## Worked problem: Germanium growth from germane with hydrogen-limited free sites

**Statement.** A germanium film grows on a (001) surface at 350 °C from germane, GeH₄, at a partial pressure of 1 Pa. The gas next to the surface is ideal, has the surface temperature, and its molecules have mass 76.66 amu. The film is a model crystal with these parameters:

- The diamond lattice has an assumed cubic lattice parameter $a$ = 0.57 nm, with one adsorption site per atom of a (001) plane.
- The sticking probability on a hydrogen-free surface has the assumed value $S$ = 0.001, independent of pressure.
- Hydrogen is lost at the rate $k(x)=\nu\exp[-(E_0-x\Delta)/k_BT]$ per occupied site, where $x$ is the germanium fraction and $k$ counts H atoms, not H₂ molecules. The assumed parameters are $\nu$ = 10¹³ s⁻¹, $E_0$ = 2.0 eV and $\Delta$ = 0.4 eV.

Adsorption needs two neighbouring free sites, and site occupations are uncorrelated. Each adsorbed molecule decomposes at once: its Ge atom joins the crystal and its four H atoms occupy one site each. Growth renews the surface sites, so their number per area stays constant. Hydrogen does not readsorb, and no germanium leaves the film.

Find

(a) the steady fraction $v$ of free sites;

(b) the growth rate $G$;

(c) the factor by which the germanium-induced lowering of the barrier raises $G$, with $S$, the flux and the lattice held fixed;

(d) the local reaction order of $G$ in germane pressure at fixed temperature.

### Solution

**Flux and site density.** The gas has number density $p/k_BT$. Averaging the velocity component towards the surface over the Maxwell distribution gives the impingement flux

$$F=\frac{p}{k_BT}\int_0^\infty u\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du=\frac{p}{\sqrt{2\pi mk_BT}} .$$

With $T$ = (350 + 273.15) K = 623.15 K, this is $F$ = 1.21 × 10¹⁸ cm⁻² s⁻¹.

The cubic cell contains eight atoms, and a (001) plane contains two atoms per area $a^2$. Hence

$$n=\frac{8}{a^3},\qquad N=\frac{2}{a^2},$$

or $n$ = 4.32 × 10²² cm⁻³ and $N$ = 6.16 × 10¹⁴ cm⁻².

**Hydrogen balance.** Two given neighbouring sites are both free with probability $v^2$, so molecules adsorb at the rate $SFv^2$ per area. Each brings four H atoms. The occupied fraction is $1-v$, and the balance of free sites is

$$N\frac{dv}{dt}=kN(1-v)-4SFv^2 .$$

In the steady state,

$$v^2=b(1-v),\qquad b=\frac{kN}{4SF}.$$

The equation $v^2+bv-b=0$ has roots with the negative product $-b$. The positive root is

$$v=\frac{\sqrt{b^2+4b}-b}{2}.$$

It lies between 0 and 1, because $v^2+bv-b$ equals $-b$ at $v=0$ and $1$ at $v=1$.

**(a) Free-site fraction.** For pure germanium, $x=1$ and the barrier is $E_0-\Delta$ = 1.6 eV. With $k_BT$ = 0.0537 eV, the loss rate is $k(1)$ = 1.15 s⁻¹. The units of $b$ cancel:

$b$ = (1.15 s⁻¹)(6.16 × 10¹⁴ cm⁻²) / [4 (0.001)(1.21 × 10¹⁸ cm⁻² s⁻¹)] = 0.147.

The root is therefore **$v$ = 0.316**.

**(b) Growth rate.** Each adsorbed molecule adds one Ge atom, and $n$ atoms fill unit volume. Thus

$$G=\frac{SFv^2}{n}.$$

Numerically,

$G$ = (0.001)(1.21 × 10¹⁸ cm⁻² s⁻¹)(0.316)² / (4.32 × 10²² cm⁻³) = 2.79 × 10⁻⁹ cm s⁻¹,

or **$G$ = 0.0279 nm s⁻¹**.

The hydrogen balance gives the same rate in the form $G=kN(1-v)/(4n)=ak(1-v)/16$.

**(c) Effect of the lowered barrier.** Without the lowering, $k(0)$ = 6.68 × 10⁻⁴ s⁻¹. The same formulas give $b$ = 8.53 × 10⁻⁵ and $v$ = 0.00919. Since $SF/n$ is held fixed,

$$\frac{G(k(1))}{G(k(0))}=\left[\frac{v(k(1))}{v(k(0))}\right]^2 .$$

This ratio is **1190**, whereas the desorption rate per occupied site, $k$, rises by the factor $e^{\Delta/k_BT}$ = 1720. To see why growth gains less, differentiate $2\ln v-\ln(1-v)=\ln b$ at fixed $SF$:

$$\frac{\partial\ln G}{\partial\ln k}=2\,\frac{d\ln v}{d\ln b}=\frac{2(1-v)}{2-v}.$$

For $0<v<1$ this exponent is below 1, so $G$ grows less than proportionally to $k$.

**(d) Reaction order.** At fixed temperature $F\propto p$ and $b\propto 1/p$. The explicit factor $F$ in $G$ contributes 1 to the order, and the change of $v^2$ subtracts the exponent found in (c):

$$\frac{\partial\ln G}{\partial\ln p}=1-\frac{2(1-v)}{2-v}=\frac{v}{2-v}.$$

At the free-site fraction found in (a), the order is **0.188**. Extra germane raises the arrival rate but also adds hydrogen that blocks sites, so the growth rate rises less than proportionally to pressure.

The growth rate $G$ of pure germanium is plotted against germane pressure at 350 °C, with $S$ = 0.001 held fixed. At low pressure it follows the line $SF/n$ for a surface with all sites free, and at high pressure it levels off towards $ak/16$, the limit set by hydrogen loss. The pressure used in (b) lies in the bend, on the side of the hydrogen limit.

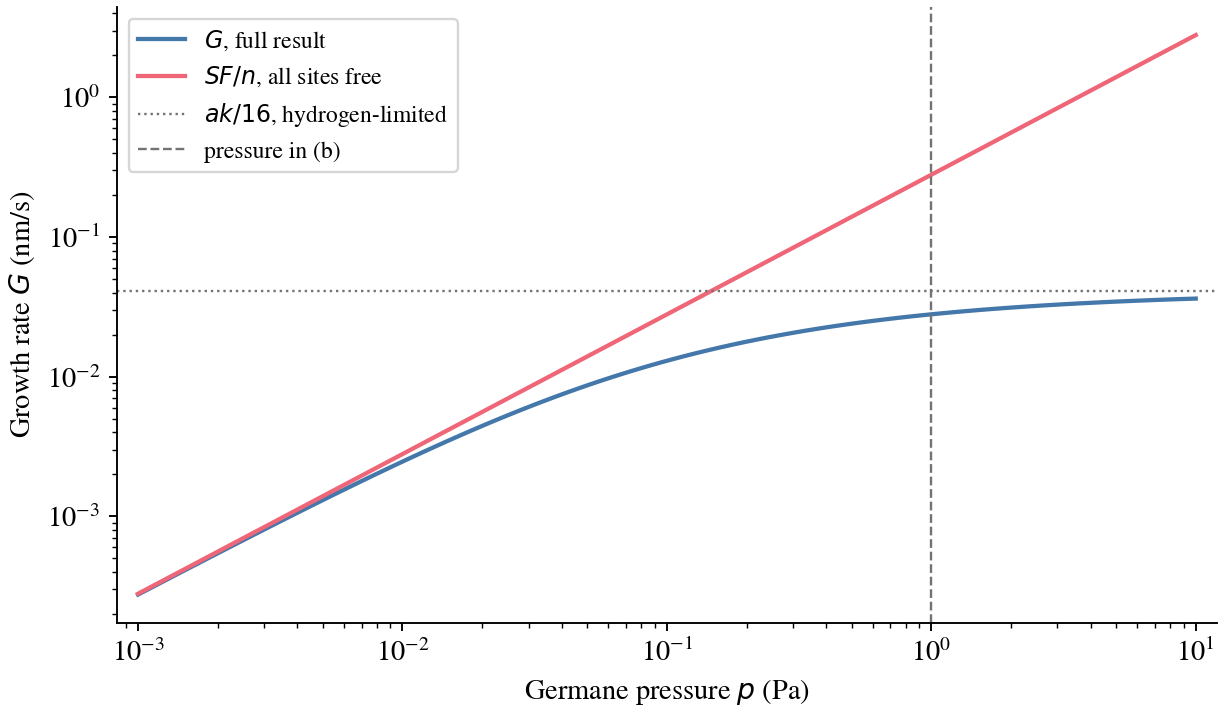

The numerical results belong to the model crystal with the assumed lattice, sticking and desorption parameters.